Appendix: Corner angle of a receding immersion meniscus above the critical speed

A.1 Setting, conventions and premises

An immersion scanner holds a pool of liquid between the last lens element and a flat, moving substrate. The wetted area on the substrate is called the footprint, and its boundary is the contact line. All positions are given in a frame fixed to the lens. The x axis points along the velocity of the substrate, which is V eₓ with V > 0, and the y axis lies in the substrate plane, across the scan. The trailing end of the footprint is the end at large x, where the substrate leaves the liquid.

At a regular point of the contact line, meaning a point with a well-defined tangent, n is the unit normal in the substrate plane that points from the wet side to the dry side. The tilt ψ is the angle between n and eₓ. The recession speed u is the speed of the contact line relative to the substrate, measured along −n. It is positive where the liquid withdraws and negative where it advances.

The derivation uses four premises.

P1. The substrate is flat and translates at constant velocity.

P2. The footprint is bounded, and its contact line consists of finitely many smooth arcs. Arcs may meet at corners, and the tangent of each arc has a limit at its ends.

P3. At every regular point u ≤ V_c, with one constant V_c > 0 for all positions and directions on the substrate. No condition is placed on u at a corner, where n is undefined.

P4. A free trailing line, one that nothing but the limit P3 holds back, recedes at the full speed V_c.

Premises P1 to P3 give the bound on the corner angle and the permitted scan speed. Premise P4 enters where the bound becomes an equality and where the corner is shown to form.

A.2 Recession speed of a stationary contact line

Let a point of the contact line move with velocity v in the lens frame. Relative to the substrate its velocity is v − V eₓ, and the component along −n is

u = (V eₓ − v)·n. (A1)

If the footprint is steady, its line has no normal velocity in the lens frame, so v·n = 0. Since eₓ·n = cos ψ,

u = V cos ψ. (A2)

The same result follows from a mark on the substrate. During a time dt the mark moves by V dt along x, and its distance from a straight edge, counted along n, changes by V dt cos ψ. The motion along the edge leaves this distance unchanged.

Premise P3 therefore requires, at every regular point of a steady footprint,

V cos ψ ≤ V_c. (A3)

On leading edges cos ψ < 0, so u is negative and (A3) is satisfied.

A.3 Why a corner is required when V > V_c

Consider a steady footprint and a point P of its contact line at which x is largest. Such a point exists because the contact line is closed and bounded.

Suppose that P is regular. Along the line x has a maximum at P, so the tangent there is perpendicular to eₓ. The normal is then parallel to the x axis. No wet point has a larger x than P, so the outward normal is n = +eₓ, and ψ = 0. Equation (A2) gives u = V. For V > V_c this contradicts P3.

Hence, for V > V_c, the rearmost point of a steady footprint is a corner. A smooth rounded end and a straight end perpendicular to the scan are both excluded by the same argument.

A.4 Half-angle of the corner

Let the rearmost corner be symmetric about the scan axis, and let φ be the angle between either edge and that axis. The full opening angle is 2φ. From the tip, the two edges run in the directions

(−cos φ, ± sin φ), with 0 < φ < π/2.

The corresponding outward normals are

n = (sin φ, ± cos φ). (A4)

Each has unit length, and its scalar product with the matching edge direction is −sin φ cos φ + sin φ cos φ = 0. The x component of (A4) gives

cos ψ = sin φ, so φ = π/2 − ψ. (A5)

Inserting (A5) into (A3) yields V sin φ ≤ V_c. Since the sine increases between 0 and π/2, this means

φ ≤ arcsin(V_c/V), for V > V_c. (A6)

This is the bound that follows from the speed limit alone. A narrower corner also satisfies the limit, with u < V_c on its edges. If the edges are free, P4 sets u = V_c, and (A2) with (A5) gives

sin φ = V_c/V. (A7)

Thus P3 fixes the largest half-angle, and P4 selects that largest value.

A.5 Formation of the corner from a straight trailing edge

The steady argument leaves open whether a footprint with a straight back develops the corner (A7). The following model settles this under P4.

Let the liquid supply keep the strip x < 0, |y| < b wet, where b is the half-width of the footprint. At time t = 0 the region x ≥ 0 is dry, and the region |y| ≥ b is dry at all times. Boundary points are counted as dry. The scan speed satisfies V > V_c. For x ≥ 0 the dry region expands over the substrate at speed V_c, as P4 states.

This expansion can be expressed by paths. A point with x ≥ 0 and |y| < b is dry at time t if and only if it is the end of a path with these properties: the path starts either in x ≥ 0 at time 0 or on a line |y| = b at x ≥ 0 at a later time, it remains in x ≥ 0, and its speed relative to the substrate never exceeds V_c.

Step 1: the slowest downstream motion. In the lens frame the velocity of a path is V eₓ + w with |w| ≤ V_c. Its x component is at least V − V_c, which is positive. Every path therefore moves downstream.

Step 2: the steepest inward motion. Let w have magnitude s ≤ V_c, and let a be its angle from the upstream direction −eₓ towards the axis y = 0. The ratio of inward speed to downstream speed is

g = s sin a/(V − s cos a). (A8)

For inward motion sin a > 0, and

∂g/∂s = V sin a/(V − s cos a)² > 0,

so the largest ratio requires s = V_c. With q = V_c/V,

g = q sin a/(1 − q cos a),
dg/da = q (cos a − q)/(1 − q cos a)². (A9)

The derivative changes from positive to negative at cos a = q, which is the maximum. There sin a = √(1 − q²), and

g_max = q √(1 − q²)/(1 − q²) = q/√(1 − q²) = tan φ, with sin φ = q. (A10)

Step 3: every dry point satisfies one of two inequalities. Follow the path of a dry point (x, y) backwards. If it stays within |y| < b until time 0, it began at some x₀ ≥ 0, and step 1 gives

x ≥ (V − V_c) t. (A11)

Otherwise it entered through a line |y| = b at some x₀ ≥ 0. Step 2 bounds its inward displacement by tan φ times its downstream displacement, so b − |y| ≤ (x − x₀) tan φ ≤ x tan φ, or

x ≥ (b − |y|) cot φ. (A12)

Step 4: either inequality is sufficient. If (A11) holds, take the path with w = −V_c eₓ. Traced back to time 0, it lies at x − (V − V_c) t ≥ 0, which was dry. If (A12) holds, take the path of slope tan φ found in step 2. Traced back, it meets |y| = b at x − (b − |y|) cot φ ≥ 0. Should time 0 come first, the path is then still at x ≥ 0, which was dry. In both cases the point (x, y) is dry.

The trailing contact line is therefore x = h(y, t), with

h(y, t) = min{(V − V_c) t, (b − |y|) cot φ}. (A13)

It consists of a straight central part, which moves downstream at V − V_c, and two inclined parts that are already steady. The central part obeys P4: equation (A1) with v = (V − V_c) eₓ and n = eₓ gives u = V_c. The inclined parts obey it through (A7).

The central part vanishes when its position reaches the tip of the wedge, at distance

L = b cot φ = b √(V² − V_c²)/V_c. (A14)

The time needed is

t_f = L/(V − V_c) = (b/V_c) √[(V + V_c)/(V − V_c)]. (A15)

The second form follows from V² − V_c² = (V + V_c)(V − V_c). For t ≥ t_f the line is steady and has a single corner, with half-angle given by (A7). The corner thus arises from a straight edge within the finite time (A15).

A.6 Scan speed permitted by a tilted edge

Now let the footprint have a prescribed shape, kept steady by the liquid-confining hood. If its trailing edges are straight and their normals are tilted by ±ψ from the scan, with 0 ≤ ψ < π/2, condition (A3) is equivalent to

V ≤ V_max = V_c/cos ψ. (A16)

Equation (A16) is (A6) solved for the speed, with φ = π/2 − ψ. At V = V_max the prescribed edges recede at V_c, and the corner between them has the half-angle (A7).

A diamond footprint with half-diagonals L along x and b along y has the boundary

|x|/L + |y|/b = 1. (A17)

On the trailing edge with y > 0 the normal is parallel to (1/L, 1/b), so tan ψ = L/b. The four edge normals are (± cos ψ, ± sin ψ), with all combinations of signs. Reversing the scan exchanges the leading and trailing edges and leaves (A16) unchanged.

For a scan direction at an angle θ from the diagonal along x, with 0 ≤ θ ≤ π/2, the direction vector is (cos θ, sin θ). Its largest scalar product with the four normals is obtained with both signs positive:

cos ψ cos θ + sin ψ sin θ = cos(ψ − θ).

The permitted speed of the diamond is then

V_max(θ) = V_c/cos(ψ − θ). (A18)

It equals V_c/cos ψ for a scan along the x diagonal and V_c/sin ψ for a scan along the y diagonal. Its minimum, V_c, is reached at θ = ψ, where the scan is perpendicular to an edge.

A.7 Numerical illustration

Take a diamond footprint whose edge normals are tilted by ψ = 60° from the scan, and a critical recession speed V_c = 0.4 m/s. Equation (A16) gives

V_max = V_c/cos ψ = 0.800 m/s,

which is 2 times the speed permitted for an edge perpendicular to the scan. By (A5), the half-angle of the trailing corner is φ = 30°, and its full opening angle is 60°. At V_max the normal component of the substrate velocity on each trailing edge is 0.400 m/s, equal to V_c.

To give the footprint a size, let its half-width be an assumed b = 20 mm. The trailing half of the diamond then has the length L = b tan ψ = 34.6 mm. A footprint of the same half-width with a straight back, scanned at V_max with a free trailing line, grows a tail of this same length and shape by (A13). Equation (A15) gives the formation time t_f = 0.0866 s.

If the scan speed is raised to V = 1.0 m/s, the diamond edges would have to recede at V cos ψ = 0.500 m/s. This exceeds V_c, so the diamond cannot remain steady under P3. The largest half-angle permitted at this speed is arcsin(V_c/V) = 23.6°, which corresponds to edge normals tilted by at least 66.4°.

The raised speed of 1.0 m/s is compared with the largest permitted speed V_c/sin φ, plotted against the half-angle φ of the trailing corner for V_c = 0.4 m/s. At the diamond's half-angle of 30° the permitted speed lies below the raised one, and the two meet only at the narrower corner with φ = 23.6°.

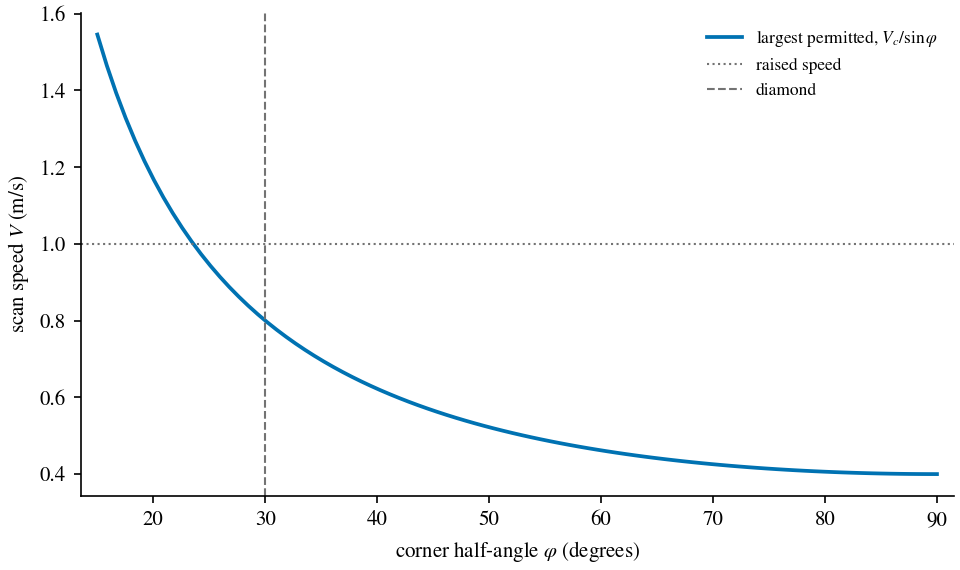

If the original diamond is instead moved along its other diagonal, (A18) with θ = π/2 gives a permitted speed of V_c/sin ψ = 0.462 m/s. For the stated V_c and tilt, the diamond therefore permits a scan speed of 0.800 m/s along the diagonal through its trailing corner of half-angle 30°.